Problem. Find the forward Rayleigh amplitude of a Dirac electron in a constant potential, with and without the dipole approximation. Compare it with the modified form factor and estimate the high-energy f′ of germanium.

Conventions. Each electron scatters with amplitude −r_e g, where r_e is the classical electron radius. The real forward amplitude per atom is −r_e(Z + f′). Units are ħ = c = m = 1, with mc² restored in the results.

1. Model. The Hamiltonian is H(p) + V, with H(p) = α·p + β and constant V. An electron of momentum p has energy E, with E − V = W = √(1 + p²). The photon has frequency ω, wave vector k along z and polarisation along x. It couples the electron to four states at p + k and four at p − k. Second-order perturbation theory, summed over both signs of energy, gives

g = Σ± ⟨α_x [W ± ω − H(p ± k)]⁻¹ α_x⟩.

2. Solution. Since H(p)² = 1 + p², the inverse equals [W ± ω + H(p ± k)]/(b ± 2a), where a = Wω − p_z k and b = ω² − k². Anticommutation gives

α_x H(p ± k) α_x = 2p_x α_x − H(p) ∓ kα_z.

With ⟨α⟩ = p/W and ⟨H(p)⟩ = W, the numerators become (2p_x² ± a)/W, so

g = 4(a² − p_x² b)/[W(4a² − b²)].

3. Dipole approximation, k = 0. The positive-energy terms have denominators ±ω and cancel. The negative-energy states give g = g_dip/(1 − ω²/(4W²)), with the ω → 0 limit

g_dip = 1/W − p_x²/W³.  (1)

At p = 0 this is 1: they reproduce the Thomson amplitude −r_e of the seagull term e²A²/2m.

4. Real photon, k = ω. Now b = 0, and at every frequency

g = 1/W = mc²/(E − V).  (2)

As k = ω → 0 the negative-energy states still give (1). The difference p_x²/W³ therefore comes from the positive-energy states, whose cancellation the photon momentum lifts. Averaging over directions (p_x² → p²/3) gives, to first order in T = p²/2,

g = 1 − T/mc²,  g_dip = 1 − (5/3)T/mc².  (3)

5. General statement. Take a bound electron with normalised spherical density ρ(r) and ħω far above its binding energy. Assume that, at small momentum transfer q, each volume element scatters according to (2) with the local V(r). Adding the phases exp(iq·r) gives the modified form factor

g(q) = ∫ ρ(r) j₀(qr) mc²/[E − V(r)] d³r,  (4)

with j₀(x) = (sin x)/x. To first order ⟨E − mc² − V⟩ = ⟨T⟩, so g(0) = 1 − ⟨T⟩/mc², as in (3).

For Coulomb forces (a free atom, or a crystal with static nuclei at zero pressure), the virial theorem equates the total kinetic energy per atom to the total binding energy |E_tot|. To first order, the forward amplitude is thus

−r_e(Z − |E_tot|/mc²),  that is, f′ = −|E_tot|/mc².

The ω → 0 limit (1) of the dipole approximation gives −(5/3)|E_tot|/mc² instead.

6. Numbers. Model Ge (Z = 32) by independent electrons in Coulomb shells n = 1 to 4, with assumed occupations 2, 8, 18, 4 and assumed charges Z_n = 32, 28, 16, 6. Each electron has ⟨T⟩ = Z_n²E_h/(2n²), where E_h is the hartree.

For the K shell, let ζ be Z₁ times the fine-structure constant, ζ = 0.234. The Dirac 1s state in V = −ζ/r has E = γ = √(1 − ζ²) and r²ρ ∝ r^(2γ) exp(−2ζr). The forward deficit 1 − g is:

First order, ζ²/2: 0.0273
Plane wave with p = ζ, from (2): 0.0262
Bound state, from (4): 0.0255
Dipole with p = ζ, from (1), averaged over directions: 0.0430

Summing over all shells gives |E_tot| = 56.3 keV. The model atom therefore has f′ = −0.110, against −0.184 from the ω → 0 dipole limit (1).

The dipole curve lies above the other three throughout the plot of the four K-shell deficits 1 − g against the charge Z₁, by a factor that tends to 5/3 at small Z₁. The plane-wave result (2) with p = ζ stays close to the bound-state result (4). The first-order term ζ²/2 exceeds both, only slightly at germanium (Z₁ = 32) but increasingly for heavier atoms.

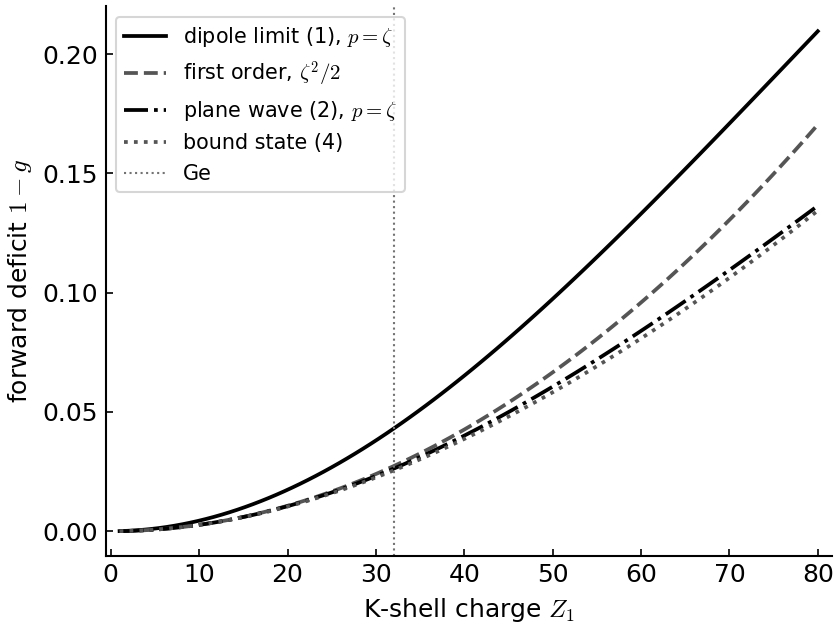

